\section*{Premises and conventions}

I want the probability that a passing particle leaves a quantum system in an excited state, as a function of the speed of passage. I work from three premises.

\begin{enumerate}
\item The system has two orthonormal states $|1\rangle$ and $|2\rangle$, which are eigenstates of a time-independent Hamiltonian $H_0$ with energies $E_1<E_2$. I write $\Delta E=E_2-E_1$ and $\omega=\Delta E/\hbar$.
\item The perturber moves classically at constant speed $v$. It acts through a Hermitian operator $W(t)$ whose diagonal elements vanish and whose off-diagonal elements are real and equal to
\begin{equation}
V(t)=\langle 2|W(t)|1\rangle=\frac{V_0}{1+(vt/a)^2}.
\label{eq:pulse}
\end{equation}
The peak strength $V_0$ and the range $a$ are positive and independent of $v$.
\item The system is in state $|1\rangle$ as $t\to-\infty$.
\end{enumerate}

I denote by $P$ the probability of finding state $|2\rangle$ as $t\to+\infty$, and by $P^{(1)}$ its value when the amplitude is taken to first order in $V_0$. I first compute $P^{(1)}$ and then bound the difference between the two.

\section*{Equations for the amplitudes}

I separate the free phases from the state vector by writing
\begin{equation}
|\psi(t)\rangle=c_1(t)\,e^{-iE_1t/\hbar}|1\rangle+c_2(t)\,e^{-iE_2t/\hbar}|2\rangle .
\end{equation}
In the Schr\"odinger equation $i\hbar\,\partial_t|\psi\rangle=(H_0+W)|\psi\rangle$, the derivatives of the phase factors cancel the terms from $H_0$. Projecting what remains on $\langle 1|$ and $\langle 2|$ gives
\begin{equation}
i\hbar\,\dot c_1=V(t)\,e^{-i\omega t}c_2,\qquad
i\hbar\,\dot c_2=V(t)\,e^{i\omega t}c_1 .
\end{equation}
Premise 3 fixes $c_1(-\infty)=1$ and $c_2(-\infty)=0$, up to a common phase that I set to zero, and $P=|c_2(\infty)|^2$. Since the Hamiltonian is Hermitian, $|c_1|^2+|c_2|^2=1$ at all real times.

The coupling falls to half its peak at $|t|=a/v$, so I measure time in this unit, $\tau=vt/a$. Two dimensionless numbers then remain:
\begin{equation}
\xi=\frac{a\,\Delta E}{\hbar v},\qquad
\eta=\frac{1}{\hbar}\int_{-\infty}^{\infty}V(t)\,dt=\frac{\pi V_0a}{\hbar v}.
\label{eq:params}
\end{equation}
The first is the Massey parameter, the relative phase $\omega a/v$ that the two states acquire during the time $a/v$. The second is the area of the pulse, for which I used $\int_{-\infty}^{\infty}d\tau/(1+\tau^2)=\pi$. With a prime for $d/d\tau$, the equations become
\begin{equation}
i c_1'=g(\tau)\,e^{-i\xi\tau}c_2,\qquad
i c_2'=g(\tau)\,e^{i\xi\tau}c_1,\qquad
g(\tau)=\frac{\eta}{\pi(1+\tau^2)} .
\label{eq:system}
\end{equation}

\section*{The perturbation series}

Integrating Eq.~\eqref{eq:system} from $-\infty$ with the initial values gives
\begin{align}
c_1(\tau)&=1-i\int_{-\infty}^{\tau}g(\sigma)\,e^{-i\xi\sigma}c_2(\sigma)\,d\sigma,\\
c_2(\tau)&=-i\int_{-\infty}^{\tau}g(\sigma)\,e^{i\xi\sigma}c_1(\sigma)\,d\sigma .
\end{align}
I substitute each of these into the other repeatedly. Every factor of $g$ changes the state, so the terms that lead from $|1\rangle$ to $|2\rangle$ are those of odd order:
\begin{equation}
c_2(\infty)=A_1+A_3+A_5+\cdots,
\label{eq:series}
\end{equation}
\begin{equation}
A_n=(-i)^n\int_{\tau_1>\cdots>\tau_n}
g(\tau_1)\cdots g(\tau_n)\,
e^{i\xi(\tau_1-\tau_2+\cdots+\tau_n)}\,d\tau_1\cdots d\tau_n .
\end{equation}
The exponential has modulus one. The product of the $|g(\tau_k)|$ is symmetric in its arguments, so each of the $n!$ time orderings contributes equally to its integral over all times. Hence
\begin{equation}
|A_n|\le\frac{1}{n!}\left(\int_{-\infty}^{\infty}|g(\tau)|\,d\tau\right)^{n}=\frac{\eta^n}{n!},
\label{eq:termbound}
\end{equation}
and the series converges absolutely for every finite $\eta$.

\section*{The first-order probability}

The first term is a Fourier transform of the pulse,
\begin{equation}
A_1=-\frac{i\eta}{\pi}\int_{-\infty}^{\infty}\frac{e^{i\xi\tau}}{1+\tau^2}\,d\tau .
\end{equation}
Because $\xi>0$, I have $|e^{i\xi\tau}|\le1$ in the upper half plane, and I close the contour there with a semicircle of radius $\rho>1$. On this arc $|1+\tau^2|\ge\rho^2-1$, so its contribution to the integral is at most $\pi\rho/(\rho^2-1)$ in modulus and vanishes as $\rho\to\infty$. The contour runs counterclockwise around one simple pole, at $\tau=i$. Writing $1+\tau^2=(\tau-i)(\tau+i)$, I find from the residue theorem
\begin{equation}
\int_{-\infty}^{\infty}\frac{e^{i\xi\tau}}{1+\tau^2}\,d\tau
=2\pi i\,\frac{e^{-\xi}}{2i}=\pi e^{-\xi}.
\end{equation}
Thus $A_1=-i\eta e^{-\xi}$, where the factor $e^{-\xi}$ is the value of $e^{i\omega t}$ at the complex time $t=ia/v$ at which the coupling is singular. The squared modulus is
\begin{equation}
P^{(1)}=\eta^2e^{-2\xi}
=\left(\frac{\pi V_0a}{\hbar v}\right)^{2}\exp\left(-\frac{2a\,\Delta E}{\hbar v}\right).
\label{eq:main}
\end{equation}

\section*{Dependence on the speed}

Both $\eta$ and $\xi$ vary as $1/v$. To separate speed from strength I introduce $\lambda=V_0/\Delta E$, which does not depend on $v$. Then $\eta=\pi\lambda\xi$ and
\begin{equation}
P^{(1)}=\pi^2\lambda^2\,\xi^2e^{-2\xi}.
\end{equation}
Taking the logarithm and using $d\xi/d\ln v=-\xi$, I obtain
\begin{equation}
\frac{d\ln P^{(1)}}{d\ln v}=\left(\frac{2}{\xi}-2\right)(-\xi)=2(\xi-1).
\label{eq:slope}
\end{equation}
The slope is positive for $\xi>1$ and negative for $\xi<1$. The first-order probability therefore has a single maximum, at $\xi=1$, with position and height
\begin{equation}
v_{\mathrm m}=\frac{a\,\Delta E}{\hbar},\qquad
P^{(1)}_{\mathrm m}=\pi^2\lambda^2e^{-2}.
\label{eq:max}
\end{equation}
The position is set by the range and the gap and is independent of $V_0$.

For a fast passage, $\xi\ll1$, the inequality $1-2\xi\le e^{-2\xi}\le1$ shows that
\begin{equation}
P^{(1)}\simeq\eta^2=\left(\frac{\pi V_0a}{\hbar v}\right)^{2},
\label{eq:fast}
\end{equation}
with a deficit of at most the fraction $2\xi$. The gap has dropped out, and the probability falls as $1/v^2$ because the area of the pulse is proportional to its duration.

For a slow passage, $\xi\gg1$, I compare with the maximum:
\begin{equation}
\frac{P^{(1)}}{P^{(1)}_{\mathrm m}}=\xi^2e^{2(1-\xi)} .
\end{equation}
The exponential outweighs the factor $\xi^2$, so the transition is suppressed although the area of the pulse grows. This is the Massey adiabatic criterion at first order: the system stays in its initial state, up to an exponentially small probability, when
\begin{equation}
\xi=\frac{a\,\Delta E}{\hbar v}\gg1 .
\label{eq:massey}
\end{equation}

\section*{A bound on all higher orders}

The estimate \eqref{eq:termbound} contains no factor that decays with $\xi$, so it does not carry the criterion over from $P^{(1)}$ to $P$. To obtain such a factor I move the whole system \eqref{eq:system} to the line $\tau=s+iy$, with $s$ real and $y$ fixed in $0\le y<1$.

The coefficients of this linear system are analytic in the strip $|\operatorname{Im}\tau|<1$, so its solution continues analytically through the strip. On the vertical segment from $s$ to $s+iy$ I have $|1+\tau^2|=|\tau-i|\,|\tau+i|\ge s^2$, and the coefficients are at most $\eta e^{\xi y}/(\pi s^2)$ in modulus. The amplitudes are bounded by one at the real end of the segment. By Gr\"onwall's inequality their change along the segment then tends to zero as $s\to\pm\infty$, so they have the same limits on the shifted line as on the real axis.

I define $u_1(s)=c_1(s+iy)$ and $u_2(s)=e^{\xi y}c_2(s+iy)$. Since $e^{\pm i\xi\tau}=e^{\pm i\xi s}e^{\mp\xi y}$, the real exponentials cancel, leaving
\begin{equation}
i\frac{du_1}{ds}=g(s+iy)\,e^{-i\xi s}u_2,\qquad
i\frac{du_2}{ds}=g(s+iy)\,e^{i\xi s}u_1 .
\end{equation}
This is Eq.~\eqref{eq:system} with a complex pulse and the same initial values, and its final amplitude is $u_2(\infty)=e^{\xi y}c_2(\infty)$. The argument that led to Eq.~\eqref{eq:termbound} applies again, with $\eta$ replaced by
\begin{equation}
\eta_y=\int_{-\infty}^{\infty}|g(s+iy)|\,ds
=\frac{\eta}{\pi}\int_{-\infty}^{\infty}
\frac{ds}{\sqrt{[s^2+(1-y)^2][s^2+(1+y)^2]}} .
\end{equation}
I use the complete elliptic integral of modulus $k$, $K(k)=\int_0^{\pi/2}(1-k^2\sin^2\phi)^{-1/2}d\phi$. The substitution $s=(1-y)\tan\phi$, followed by Landen's transformation $K\bigl(2\sqrt y/(1+y)\bigr)=(1+y)K(y)$, gives
\begin{equation}
\eta_y=\frac{2\eta}{\pi}\int_0^{\pi/2}\frac{d\phi}{\sqrt{(1+y)^2-4y\sin^2\phi}}
=\frac{2\eta}{\pi}K(y).
\label{eq:etay}
\end{equation}
The sum of $\eta_y^n/n!$ over odd $n$ is $\sinh\eta_y$, which therefore bounds $|u_2(\infty)|$. It follows that
\begin{equation}
P\le B=e^{-2\xi y}\sinh^2\eta_y .
\label{eq:upper}
\end{equation}

No pole lies between the two lines, so by Cauchy's theorem the first term of the series for $u_2(\infty)$ equals $e^{\xi y}A_1$. The remaining terms sum to at most $\sinh\eta_y-\eta_y$ in modulus. Dividing by $e^{\xi y}|A_1|=\eta e^{-(1-y)\xi}$, I get
\begin{equation}
\frac{|c_2(\infty)-A_1|}{|A_1|}\le\varepsilon
=e^{(1-y)\xi}\,\frac{\sinh\eta_y-\eta_y}{\eta}.
\label{eq:eps}
\end{equation}
For $\varepsilon<1$ the triangle inequality then encloses the full probability:
\begin{equation}
(1-\varepsilon)^2P^{(1)}\le P\le(1+\varepsilon)^2P^{(1)} .
\label{eq:enclose}
\end{equation}
Equation~\eqref{eq:main} thus represents $P$ under premises 1 to 3 together with the sufficient condition that $\varepsilon\ll1$ for some admissible $y$. For small area, expanding the hyperbolic sine gives
\begin{equation}
\varepsilon=\frac{4}{3\pi^3}\,K(y)^3\,\eta^2e^{(1-y)\xi}\,\bigl[1+O(\eta^2)\bigr].
\end{equation}
At fixed $\xi$ this vanishes as $V_0^2$ for weak coupling. It also vanishes as $v\to\infty$ at fixed $\lambda$, so the $1/v^2$ law \eqref{eq:fast} holds for $P$ itself.

As $v\to0$ at fixed $\lambda$, the area and with it $\varepsilon$ grow without limit, and I turn to Eq.~\eqref{eq:upper}. Inserting $\eta_y=2\lambda\xi K(y)$ and $\sinh\eta_y<e^{\eta_y}/2$, I find
\begin{equation}
P<\tfrac14\,e^{-2\kappa\xi},\qquad \kappa=y-2\lambda K(y).
\label{eq:allorders}
\end{equation}
Whenever $\kappa>0$, the condition \eqref{eq:massey} makes $P$ exponentially small with all orders included. From here on I choose $y=3/4$, for which $K(y)=1.911$ and $\kappa$ is positive for $\lambda<\tfrac12\,y/K(y)=0.196$.

\section*{Illustration: proton excitation of H from 1s to 2p}

I take a nonrelativistic, spinless hydrogen atom with a fixed nucleus, and write $a_0$ for the Bohr radius and $E_{\mathrm h}$ for the Hartree energy. The levels are $-E_{\mathrm h}/(2n^2)$, so the gap is $\Delta E=3E_{\mathrm h}/8=10.2$~eV. A proton of mass $m_{\mathrm p}$ and kinetic energy $T$ passes on a straight line with impact parameter $b$ and speed $v=\sqrt{2T/m_{\mathrm p}}$. Its position $\mathbf R$ relative to the nucleus obeys $R^2=b^2+v^2t^2$. With the electron at $\mathbf r$, I keep the leading term in $r/R$ of the Coulomb interaction between proton and atom:
\begin{equation}
W=E_{\mathrm h}a_0\left(\frac1R-\frac{1}{|\mathbf R-\mathbf r|}\right)
\;\longrightarrow\;-E_{\mathrm h}a_0\,\frac{r\cos\theta}{R^2},
\end{equation}
where $\theta$ is the angle between $\mathbf r$ and $\mathbf R$.

To define a two-state model I retain the 1s orbital and the 2p orbital that points along $\mathbf R$, and I treat the latter as a fixed state. This drops all other states and the terms generated by the turning of the axis, and the probabilities below are those of this model. The normalised orbitals are
\begin{equation}
\psi_{1s}=\frac{e^{-r/a_0}}{\sqrt{\pi a_0^3}},\qquad
\psi_{2p}=\frac{r\cos\theta\;e^{-r/2a_0}}{4\sqrt{2\pi a_0^5}} .
\end{equation}
Each has definite parity while the dipole term is odd in $\mathbf r$, so the diagonal elements vanish as premise 2 requires. The angular integral of $\cos^2\theta$ is $4\pi/3$, which gives the dipole length
\begin{equation}
d=\langle 2p|r\cos\theta|1s\rangle
=\frac{4\pi/3}{4\sqrt{2}\,\pi a_0^4}\int_0^\infty r^4e^{-3r/2a_0}\,dr
=\frac{2^7\sqrt2}{3^5}\,a_0=0.745\,a_0 .
\end{equation}
Choosing $|1\rangle=|1s\rangle$ and $|2\rangle=-|2p\rangle$ makes the coupling positive:
\begin{equation}
V(t)=\frac{E_{\mathrm h}a_0d}{b^2+v^2t^2}.
\end{equation}
This is Eq.~\eqref{eq:pulse} with $a=b$ and $V_0=E_{\mathrm h}a_0d/b^2$.

For an assumed impact parameter $b=5\,a_0$ I obtain $V_0=0.811$~eV and $\lambda=0.0795$. The exponent in Eq.~\eqref{eq:allorders} is then positive, $\kappa=0.446$. Equation~\eqref{eq:max} places the first-order maximum at $v_{\mathrm m}=4.10 \times 10^{6}$~m/s, a proton energy of $87.8$~keV, with height $P^{(1)}_{\mathrm m}=0.00843$. Equations \eqref{eq:params}, \eqref{eq:main}, \eqref{eq:eps} and \eqref{eq:upper} give the following values between $1$ and $200$~keV.

\begin{center}
\begin{tabular}{rccccc}
\hline
$T$ (keV) & $\xi$ & $\eta$ & $P^{(1)}$ & $\varepsilon$ & $B$ \\
\hline
$1$ & $9.37$ & $2.34$ & $3.96 \times 10^{-8}$ & $26$ & $5.78 \times 10^{-5}$ \\
$3$ & $5.41$ & $1.35$ & $3.64 \times 10^{-5}$ & $2.4$ & $0.00185$ \\
$10$ & $2.96$ & $0.740$ & $0.00146$ & $0.36$ & $0.0124$ \\
$30$ & $1.71$ & $0.427$ & $0.00596$ & $0.085$ & $0.0227$ \\
$100$ & $0.937$ & $0.234$ & $0.00840$ & $0.021$ & $0.0204$ \\
$200$ & $0.663$ & $0.165$ & $0.00727$ & $0.0097$ & $0.0152$ \\
\hline
\end{tabular}
\end{center}

In the last three rows $\varepsilon$ is below one tenth. There Eq.~\eqref{eq:enclose} gives $P\ge0.00805$ at $100$~keV, against $P\le0.00701$ at $30$~keV and $P\le0.00741$ at $200$~keV. The full probability of the model therefore has a maximum between $30$ and $200$~keV, an interval that contains the point $\xi=1$. At $200$~keV the slope \eqref{eq:slope} is $-0.67$, so $P^{(1)}$ is falling but has not reached the $1/v^2$ law of the fast limit.

In the first two rows $\varepsilon$ exceeds one, so I use the upper bound $B$ in place of the first-order value. At $1$~keV, where $\xi=9.37$, it gives $P\le5.78 \times 10^{-5}$. The excitation probability of the model is thus more than a hundred times smaller at $1$~keV than at $100$~keV, although the area of the pulse is ten times larger.

The excitation probability at first order, $P^{(1)}$, is plotted against the proton energy for $b=5\,a_0$, together with its fast limit $\eta^2$ and the bound $B$ on the full probability for $y=3/4$. Above its maximum at $87.8$ keV, where $\xi=1$, $P^{(1)}$ slowly approaches $\eta^2$, which falls as $1/T$. Towards low energies $\eta^2$ keeps growing while both $P^{(1)}$ and $B$ drop steeply, so the adiabatic suppression holds with all orders included.

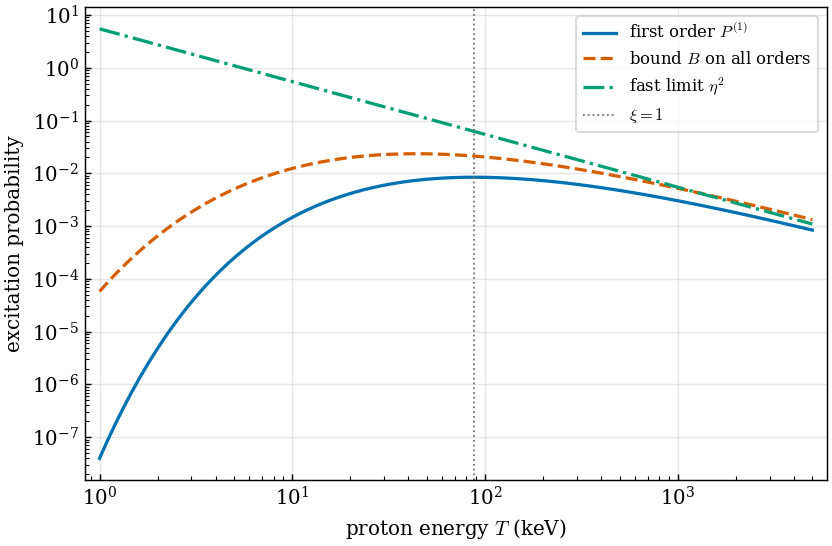

